# If one thing changes: the Lorenz number of doped graphene

**The question.** A graphene sheet is electron-doped. Its chemical potential, measured from the Dirac point, has the assumed value $\mu=$ 0.25 eV, and $T=$ 100 K. Charged impurities scatter the carriers. The Lorenz number is $L=\kappa/(\sigma T)$, with $\sigma$ the electrical and $\kappa$ the electronic thermal conductivity, and $L_0=\pi^2k^2/(3e^2)$. How does $L/L_0-1$ respond to each of these changes, made one at a time?

- (a) The impurity density is doubled at fixed $\mu$.
- (b) The temperature is doubled at fixed $\mu$.
- (c) The net carrier density is doubled at fixed $T$.
- (d) Short-range defects replace the impurities at fixed $\mu$.
- (e) Short-range defects are added, with a scattering rate at $E=\mu$ equal to that of the impurities.

The premises are linear response, elastic scattering described by a relaxation time $\tau(E)$, and linear bands $E=\pm\hbar vk$.

## Comments on the result

**On "$\kappa$ is taken at zero current".** Let $e>0$, let $\Xi(E)$ be the energy-resolved conductivity, $f$ the Fermi function, and

$$K_n=\int \Xi(E)\,(E-\mu)^n\left(-\frac{\partial f}{\partial E}\right)dE .$$

With $\mathcal E$ the electrochemical field, the charge and heat currents are

$$J=K_0\,\mathcal E+\frac{K_1}{eT}\nabla T,\qquad J_Q=-\frac{K_1}{e}\,\mathcal E-\frac{K_2}{e^2T}\nabla T .$$

Setting $J=0$ gives $\mathcal E=-K_1\nabla T/(eTK_0)$. Inserting this in $J_Q=-\kappa\nabla T$ yields

$$L=\frac{1}{e^2T^2}\left[\frac{K_2}{K_0}-\left(\frac{K_1}{K_0}\right)^2\right].$$

The bracket is the variance of $E-\mu$ under the weight $\Xi\,(-\partial f/\partial E)$. At fixed $T$, whatever widens this distribution raises $L$.

**On "expand to second order".** Put $x=(E-\mu)/kT$. The thermal weight is even in $x$, so its odd moments vanish; its second and fourth moments are $\pi^2/3$ and $7\pi^4/15$. For $\Xi$ smooth around $\mu$ on the scale $kT$, with derivatives taken at $\mu$,

$$K_0\simeq\Xi+\frac{\pi^2}{6}(kT)^2\Xi'',\qquad K_1\simeq\frac{\pi^2}{3}(kT)^2\Xi',$$

$$K_2\simeq\frac{\pi^2}{3}(kT)^2\left[\Xi+\frac{7\pi^2}{10}(kT)^2\Xi''\right].$$

In $K_2/K_0$ the curvature terms combine as $7/10-1/6=8/15$. The squared mean contributes $-1/3$:

$$\frac{L}{L_0}=1+(\pi kT)^2\left[\frac{8}{15}\frac{\Xi''}{\Xi}-\frac13\left(\frac{\Xi'}{\Xi}\right)^2\right].$$

**On the two signs.** Positive curvature lifts both wings of the distribution and widens it. A slope shifts the mean but, being odd, leaves the second moment about $\mu$ unchanged at this order, so it narrows the distribution.

**On "for a power law".** For $\Xi\propto E^s$ near $\mu$, the bracket becomes $s(3s-8)/(15\mu^2)$. It is negative for $0<s<8/3$ and positive for $s>8/3$.

**On "$s=2$ for charged impurities".** Take the bare Coulomb potential in a background of fixed permittivity, $V(q)\propto1/q$ with $q=2k\sin(\theta/2)$. The golden-rule rate contains the density of final states, proportional to $k$, and the angular factor

$$\frac{1+\cos\theta}{2}\,(1-\cos\theta)\,\frac{1}{4k^2\sin^2(\theta/2)}=\frac{\cos^2(\theta/2)}{2k^2}.$$

Hence $1/\tau\propto k/k^2$, so $\tau\propto |E|$. Since $\Xi$ is proportional to the density of states times $\tau$, and the former is also proportional to $|E|$, $\Xi\propto E^2$. With

$$t=\left(\frac{\pi kT}{\mu}\right)^2,$$

curvature contributes $+16t/15$ and slope $-4t/3$. The slope wins: $L/L_0-1\simeq-4t/15$. Here $t=$ 0.0117, and the deviation is −0.313 percent.

## Reasoning before calculating

**(a) More impurities.** The rate is proportional to the impurity density, which enters $\Xi$ as a prefactor. It cancels in the variance. Both conductivities halve, and $L$ stays put.

**(b) Hotter.** Doubling $T$ quadruples $t$. The deviation stays negative and grows by a factor 4 at leading order, so $L/L_0$ falls.

**(c) More carriers.** At leading order the net density is proportional to $\mu^2$. Doubling it halves $t$ and the deviation, so $L/L_0$ rises towards 1.

**(d) Other scatterers.** Let the defect potential be smooth on the lattice scale but short-ranged compared with $1/k$. Then $V(q)$ is constant, the rate grows as $|E|$, and $\Xi$ is constant. With neither slope nor curvature the deviation vanishes, and $L$ rises to $L_0$.

**(e) Both scatterers.** Interpolating between (d) and the original sheet suggests a smaller deviation. The slope and curvature terms say otherwise. The defects make $\Xi$ level off at high energy and, at equal rates, bend it downwards at $\mu$: the calculation below gives $\mu\Xi'/\Xi=1$ and $\mu^2\Xi''/\Xi=-1$. The slope term shrinks from $-4t/3$ to $-t/3$, but the curvature term goes from $+16t/15$ to $-8t/15$. Their sum is more negative than $-4t/15$, and $L$ falls.

## Calculating

**For (b), beyond leading order.** Because $\Xi\propto E^2$ holds in both bands, the moments give a closed form:

$$\frac{L}{L_0}-1=-\frac{4t}{15}\,\frac{1-4t/3}{(1+t/3)^2}.$$

At 200 K the deviation is 3.72 times its original value, less than the predicted 4. The last factor falls as $t$ grows from 0 to $3/4$, where it changes sign. In this model $L$ therefore returns to $L_0$ at 800 K and exceeds it above that temperature.

**For (c), what the density fixes.** Up to terms of order $(kT)^2e^{-\mu/kT}$ in the bracket, electrons minus holes give

$$n\simeq\frac{1}{\pi\hbar^2v^2}\left[\mu^2+\frac{\pi^2}{3}(kT)^2\right].$$

Doubling $n$ at fixed $T$ therefore sends $t$ to $t/(2+t/3)$, which is $t/2$ at leading order.

**For (e), why the local exponent misleads.** Rates of independent scatterers add. With $u$ the ratio of defect rate to impurity rate at $E=\mu$,

$$\Xi\propto\frac{E^2}{1+uE^2/\mu^2},\qquad \frac{L}{L_0}-1\simeq-\frac{4t}{15}\,\frac{1+12u}{(1+u)^2}.$$

For $u=1$ the logarithmic slope $\mu\Xi'/\Xi$ is 1, while $\mu^2\Xi''/\Xi=-1$. The deviation is $-(8/15+1/3)t=-13t/15$, which is $13/4$ times the original one. Inserting the local exponent $s=1$ in the power-law formula would give $-t/3$, because a pure power with that slope has no curvature. The enhancement peaks at $u=5/6$, where it equals $36/11$, and it tends to zero for large $u$, in agreement with (d).

Compared with the second-order result from the actual slope and curvature of $\Xi$, the power-law formula with the local exponent $s=\mu\Xi'/\Xi=2/(1+u)$ gives too small a deviation once defects matter; both are plotted against $u$ for $\mu=$ 0.25 eV and $T=$ 100 K. The actual curve dips far below the value for impurities alone and climbs back to it only at $u=10$. Beyond that, added defects bring $L$ closer to $L_0$, as interpolation had suggested.

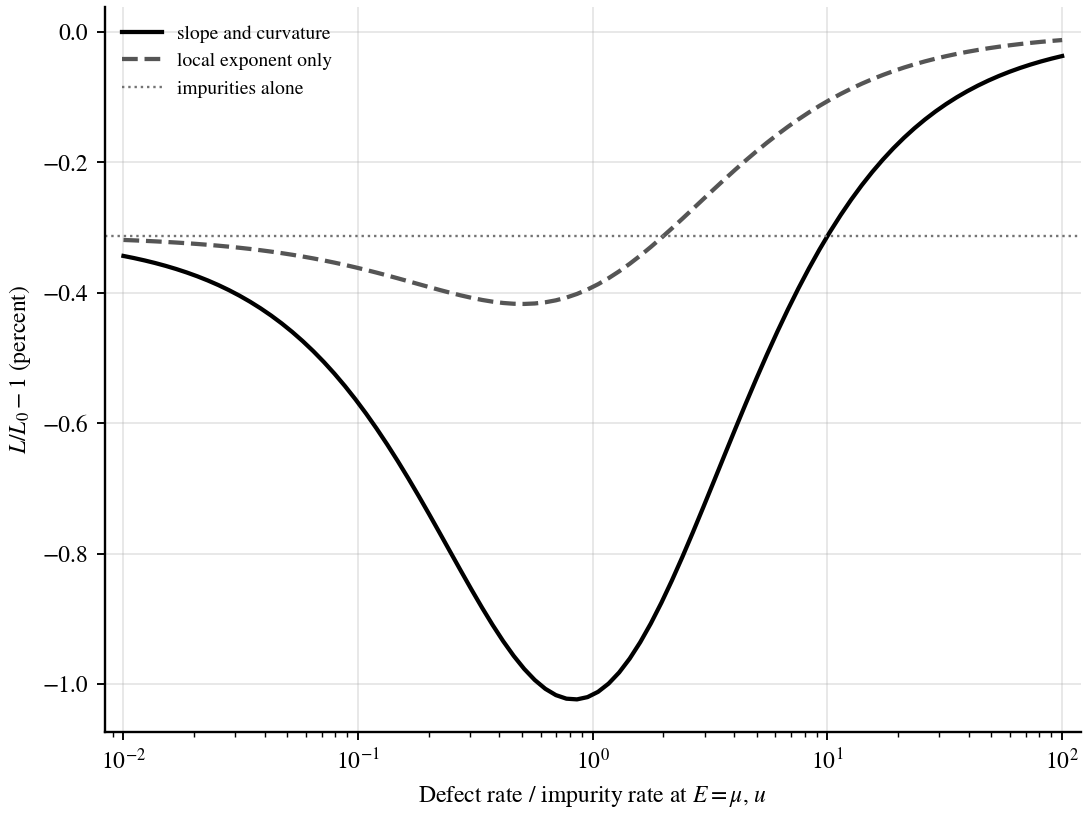

**The answers side by side.** The last two columns give $L/L_0-1$ in percent, first from the second-order result and then from the full integrals $K_n$.

| Change | Predicted factor | Second order | Full integrals |
|---|---|---|---|
| none | 1 | −0.313 | −0.305 |
| (a) impurity density doubled | 1 | −0.313 | −0.305 |
| (b) temperature doubled | 4 | −1.25 | −1.14 |
| (c) carrier density doubled | 1/2 | −0.156 | −0.154 |
| (d) defects replace impurities | 0 | 0 | 0 |
| (e) defects added at equal rate | 13/4 | −1.02 | −1.00 |

Every predicted direction survives the full integration. Changes (b) and (e) lower $L$, (c) and (d) raise it, and (a) leaves it alone.